\section*{Does a higher ion flux sharpen an Sb profile in Ge?}

I am sputter profiling a thin Sb layer in Ge at 450 K with Cs$^+$ ions. I assume that the Sb moves by means of vacancies which the beam itself creates. I want to know what happens if I raise the ion flux and leave the ion energy and angle alone, and I have two arguments that disagree.

\begin{itemize}
\item Twice the flux makes twice as many vacancies, so the diffusion coefficient $D$ doubles. The erosion speed $v$ doubles too, so $D/v$ stays the same and nothing is gained.
\item Vacancies recombine with interstitials, and recombination needs one of each. So $D$ grows as the square root of the flux, and $D/v$ falls.
\end{itemize}

Which one is right? And what does the length $D/v$ mean for the profile I record?

\section*{Answer}

Each argument is a limit of the same defect balance. With ion flux $J$,
\begin{equation}
\frac{D}{v}\propto
\begin{cases}
J^{0}, & \text{vacancies are lost mainly to sinks},\\
J^{-1/2}, & \text{vacancies are lost mainly by recombination}.
\end{cases}
\label{eq:result}
\end{equation}
The derivation below also gives the exponent between the limits, and it shows how $D/v$ enters the recorded profile.

\subsection*{Premises}

\begin{enumerate}
\item Temperature, ion energy and angle are fixed. Each ion removes $Y$ Ge atoms and leaves $\nu$ mobile vacancy--interstitial pairs, and neither number depends on $J$.
\item The pairs are produced uniformly from the surface down to a depth $\Delta$. Defect exchange with the surface and with the material below $\Delta$ is left out, so the defect concentrations are uniform in this zone.
\item Sinks are fixed in strength and do not depend on $J$. Thermally generated defects are left out.
\item Sb is dilute and moves by exchange with vacancies, which are dilute too. Ballistic mixing, roughening and electric fields are left out.
\item Sb leaves the surface in proportion to its concentration there, without preferential sputtering.
\end{enumerate}

\subsection*{Step 1: from vacancies to the diffusion coefficient}

Let $N$ be the atomic density of Ge, $C_v$ the vacancy concentration and $d$ the distance between neighbouring sites. A vacancy exchanges with each of its four Ge neighbours at a rate $w_0$. The four neighbour vectors add up to zero, so successive vacancy jumps are uncorrelated, and
\begin{equation}
D_v=\frac{2}{3}\,w_0d^2 .
\end{equation}
An Sb atom can jump to a neighbouring site if that site is vacant. The probability of this is $b\,C_v/N$, where $b$ accounts for attraction or repulsion between Sb and a vacancy. Let $w$ be the exchange rate for such a pair, and let $f$ be the correlation factor, which accounts for jumps that the same vacancy undoes. Then
\begin{equation}
D=f\,\frac{2}{3}\,wd^2\,b\,\frac{C_v}{N}
=\beta D_v\frac{C_v}{N},\qquad \beta=f\,b\,\frac{w}{w_0}.
\label{eq:D}
\end{equation}
For dilute vacancies at fixed temperature, $\beta$ does not depend on $J$. Hence $D$ follows the flux exactly as $C_v$ does.

\subsection*{Step 2: the steady defect balance}

Pairs are produced at the rate $G=\nu J/\Delta$ per volume. Let $C_i$ be the interstitial concentration, $K$ the recombination coefficient, and $s_v$ and $s_i$ the loss rates to sinks per vacancy and per interstitial. Then
\begin{align}
\frac{dC_v}{dt}&=G-KC_vC_i-s_vC_v, \label{eq:v}\\
\frac{dC_i}{dt}&=G-KC_vC_i-s_iC_i. \label{eq:i}
\end{align}
In the steady state both right-hand sides vanish. Subtracting them gives $s_vC_v=s_iC_i$: sinks take up both kinds of defect at equal rates. Inserting $C_i=s_vC_v/s_i$ in \eqref{eq:v} leaves a quadratic equation,
\begin{equation}
\frac{Ks_v}{s_i}C_v^2+s_vC_v-G=0 .
\end{equation}
Its positive root is
\begin{equation}
C_v=\frac{2G}{s_v(1+q)},\qquad q=\sqrt{1+g},\qquad g=\frac{4GK}{s_vs_i}.
\label{eq:Cv}
\end{equation}
The dimensionless number $g$ is proportional to $J$ and decides between your two arguments.

\emph{Is this state reached?} Small departures from it decay at rates $a$ which solve
\begin{equation}
(s_v-a)(s_i-a)+KC_i(s_i-a)+KC_v(s_v-a)=0 .
\end{equation}
Both solutions are real, because the two off-diagonal elements of the linearised rate matrix have the same sign. If $a$ were smaller than both $s_v$ and $s_i$, every term on the left would be positive, so there is no solution there. The slowest decay rate is therefore at least the smaller of $s_v$ and $s_i$. The steady balance can be used if this rate is large compared with $v/\Delta$, the rate at which erosion renews the zone.

\subsection*{Step 3: the exponent of the flux}

For $g\to0$ we have $q\to1$, and for $g\to\infty$ we have $q\to\sqrt g$. So \eqref{eq:Cv} has the limits
\begin{equation}
C_v\to\frac{G}{s_v}\propto J\quad(g\to0),\qquad
C_v\to\sqrt{\frac{G\,s_i}{K\,s_v}}\propto J^{1/2}\quad(g\to\infty).
\label{eq:limits}
\end{equation}
To see what $g$ means physically, take the fraction $\rho$ of vacancies that end by recombination:
\begin{equation}
\rho=\frac{KC_vC_i}{G}=1-\frac{s_vC_v}{G}=\frac{q-1}{q+1}.
\end{equation}
Small $g$ means that sinks dominate ($\rho\to0$), and large $g$ means that recombination dominates ($\rho\to1$).

Between the limits, define the local exponent $n=d\ln D/d\ln J$. Since $G\propto g=q^2-1$, equation \eqref{eq:Cv} says that $C_v\propto q-1$. With $g\propto J$ and $dq/dg=1/(2q)$,
\begin{equation}
n=\frac{g}{q-1}\,\frac{1}{2q}=\frac{q+1}{2q}=\frac{1}{1+\rho}.
\label{eq:n}
\end{equation}
The exponent falls smoothly from 1 to 1/2 as recombination takes over.

\subsection*{Step 4: dividing by the erosion speed}

The beam removes $YJ$ atoms per area and time from a solid of density $N$, so
\begin{equation}
v=\frac{YJ}{N}.
\end{equation}
With \eqref{eq:D}, \eqref{eq:Cv} and $G=\nu J/\Delta$, the length $\ell=D/v$ becomes
\begin{equation}
\ell=\frac{\beta D_vC_v}{YJ}=\frac{2\ell_0}{1+q},\qquad
\ell_0=\frac{\beta\nu D_v}{Y\Delta s_v}.
\label{eq:ell}
\end{equation}
Here $\ell_0$ contains no flux. For $g\to0$, $\ell\to\ell_0$; for $g\to\infty$, $\ell\to2\ell_0/\sqrt g\propto J^{-1/2}$. This is \eqref{eq:result}. The local exponent of $\ell$ is $n-1=-\rho/(1+\rho)$, which lies between 0 and $-1/2$.

\subsection*{Step 5: what $D/v$ does to the profile}

Let $x$ be the depth below the momentary surface. In this frame the solid moves towards $x=0$ at speed $v$, and the Sb current in the direction of increasing $x$ is $-D\,\partial c/\partial x-vc$. Replace time by the eroded depth $Z=vt$. Conservation of Sb then reads
\begin{equation}
\frac{\partial c}{\partial Z}=\ell\frac{\partial^2c}{\partial x^2}+\frac{\partial c}{\partial x}.
\label{eq:transport}
\end{equation}
At the surface the arriving current $D\,\partial c/\partial x+vc$ must equal the sputtered current $vc$, so $\partial c/\partial x=0$ at $x=0$. Flux, speed and diffusion coefficient have all merged into the one length $\ell$.

Now start with a thin layer at $x=z_0$, with its Sb content normalised to 1. For the moment let \eqref{eq:transport} hold at all depths. The recorded signal per eroded depth is $S(Z)=c(0,Z)$. Multiply \eqref{eq:transport} by $e^{-\lambda x}$ with $\lambda>0$ and integrate by parts twice. With $M(Z)=\int_0^\infty e^{-\lambda x}c\,dx$,
\begin{equation}
\frac{dM}{dZ}=-(1+\ell\lambda)S+pM,\qquad p=\lambda+\ell\lambda^2 .
\label{eq:M}
\end{equation}
Multiply by $e^{-pZ}$ and integrate over $Z$ from 0 to $\infty$. As $M$ never exceeds 1, the upper limit contributes nothing, and $M(0)=e^{-\lambda z_0}$. The result is the Laplace transform of the signal:
\begin{equation}
\int_0^\infty e^{-pZ}S(Z)\,dZ=\frac{e^{-\lambda z_0}}{1+\ell\lambda},\qquad
\lambda=\frac{\sqrt{1+4\ell p}-1}{2\ell}.
\label{eq:laplace}
\end{equation}
At $p=0$ it equals 1, so all the Sb is eventually recorded. For small $p$, $\lambda=p-\ell p^2+\dots$, and the logarithm of \eqref{eq:laplace} is
\begin{equation}
-(z_0+\ell)\,p+\left(\ell z_0+\tfrac32\ell^2\right)p^2+\dots
\end{equation}
The coefficient of $-p$ is the mean of $Z$, and that of $p^2$ is half its variance:
\begin{equation}
\langle Z\rangle=z_0+\ell,\qquad \sigma^2=2\ell z_0+3\ell^2 .
\label{eq:moments}
\end{equation}
So $D/v$ is the shift of the mean recorded depth. The standard deviation $\sigma$ contains the starting depth as well. For $z_0\gg\ell$ it tends to $\sqrt{2\ell z_0}$, so in the recombination limit the width of such a layer falls as $J^{-1/4}$, although $\ell$ falls as $J^{-1/2}$.

\emph{What about the finite damaged zone?} Suppose $z_0<\Delta$, and count the Sb atoms that ever reach $x=\Delta$ before they are sputtered. To do so, remove them on arrival by setting $c(\Delta)=0$, and use the weight $e^{x/\ell}$ in place of $e^{-\lambda x}$. The volume term and the surface term now both cancel, which leaves
\begin{equation}
\frac{d}{dZ}\int_0^\Delta e^{x/\ell}c\,dx
=e^{\Delta/\ell}\,\ell\left.\frac{\partial c}{\partial x}\right|_{\Delta}.
\end{equation}
The loss through $x=\Delta$ per eroded depth is $-\ell\,\partial c/\partial x$ at that plane. The content of the finite zone decays to zero, so integration over $Z$ gives the fraction
\begin{equation}
P=e^{-(\Delta-z_0)/\ell}.
\label{eq:reach}
\end{equation}
If $P\ll1$, few atoms ever meet the material below $\Delta$, and treating $\ell$ as uniform at all depths alters the history of few atoms. Equation \eqref{eq:reach} also gives $D/v$ a direct meaning: it is the depth over which the chance of being driven inwards falls by a factor $e$.

\subsection*{Numerical illustration at 450 K}

Take an Sb layer at $z_0=$ 10 nm when the steady beam starts to act on it. The following values are assumed parameters of a model of Sb in Ge under Cs$^+$, so the results belong to the model:

\begin{itemize}
\item atomic density $N=$ 40 nm$^{-3}$, yield $Y=$ 2, mobile pairs per ion $\nu=$ 5, damaged depth $\Delta=$ 30 nm, and $\beta=$ 1;
\item defect diffusivities $D_{v,i}=D_0\exp(-E_{v,i}/k_BT)$ with $D_0=$ 0.001 cm$^2$/s, $E_v=$ 0.8 eV and $E_i=$ 0.3 eV;
\item equal sink strengths $k^2=$ 0.1 nm$^{-2}$ for both defects, so that $s_v=k^2D_v$ and $s_i=k^2D_i$;
\item diffusion-limited recombination, $K/(4\pi r)=D_v+D_i$, with capture radius $r=$ 0.5 nm.
\end{itemize}

These give $D_v=$ 110 nm$^2$/s and $s_v=$ 11.0 s$^{-1}$. In \eqref{eq:ell} the vacancy diffusivity cancels, and the sink limit is $\ell_0=\beta\nu/(Y\Delta k^2)=$ 0.833 nm. The rest follows from \eqref{eq:Cv}, \eqref{eq:n}, \eqref{eq:ell} and \eqref{eq:moments}. In the table, $D_1$ is the diffusion coefficient at the lowest flux.

\begin{center}
\begin{tabular}{cccccc}
$J$ (nm$^{-2}$\,s$^{-1}$) & $g$ & $n$ & $D/D_1$ & $\ell$ (nm) & $\sigma$ (nm)\\
\hline
0.01 & 0.0382 & 0.991 & 1 & 0.826 & 4.31\\
0.1 & 0.382 & 0.925 & 9.28 & 0.766 & 4.13\\
1 & 3.82 & 0.728 & 63.2 & 0.522 & 3.35\\
10 & 38.2 & 0.580 & 278 & 0.230 & 2.18
\end{tabular}
\end{center}

At the highest flux $v=$ 0.500 nm/s and $D=$ 0.115 nm$^2$/s. Three conditions can be checked with the same numbers:

\begin{itemize}
\item Steady balance: the slowest defect decay rate is at least $s_v$, which is 658 times $v/\Delta$ at the highest flux.
\item Dilute vacancies: $C_v/N$ is 0.10 per cent at the highest flux, where it is largest.
\item Finite zone: $(\Delta-z_0)/\ell$ is 24.2 at the lowest flux, where it is smallest, so $P\ll1$ throughout the table.
\end{itemize}

From the first row to the last, the flux and the erosion speed rise by a factor of 1000, while $D$ rises by a factor of 278. The length $D/v$ therefore shrinks by a factor of 3.60. Pure sink control would have left it unchanged, and pure recombination control would have reduced it by a factor of 31.6. Your first argument describes the start of this range, and the second takes over towards its end.

The lines for your two arguments cross at $J=$ 1.05 nm$^{-2}$\,s$^{-1}$, where $g=4$, and the full $\ell=D/v$ bends from one towards the other, staying below both. All three curves are plotted against the ion flux over the range of the table, at 450 K and with the other model parameters fixed at the values listed above.

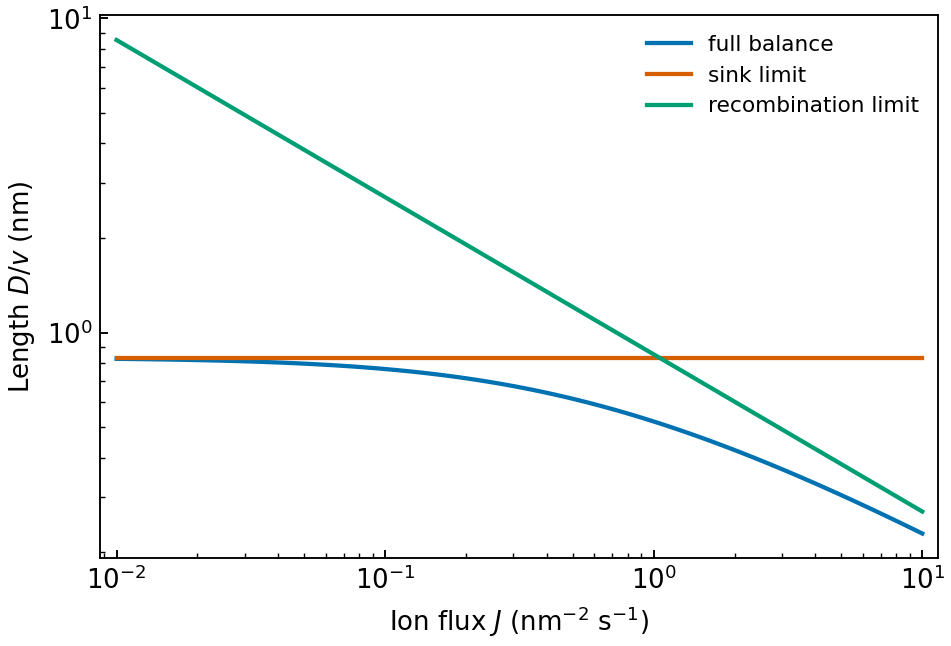

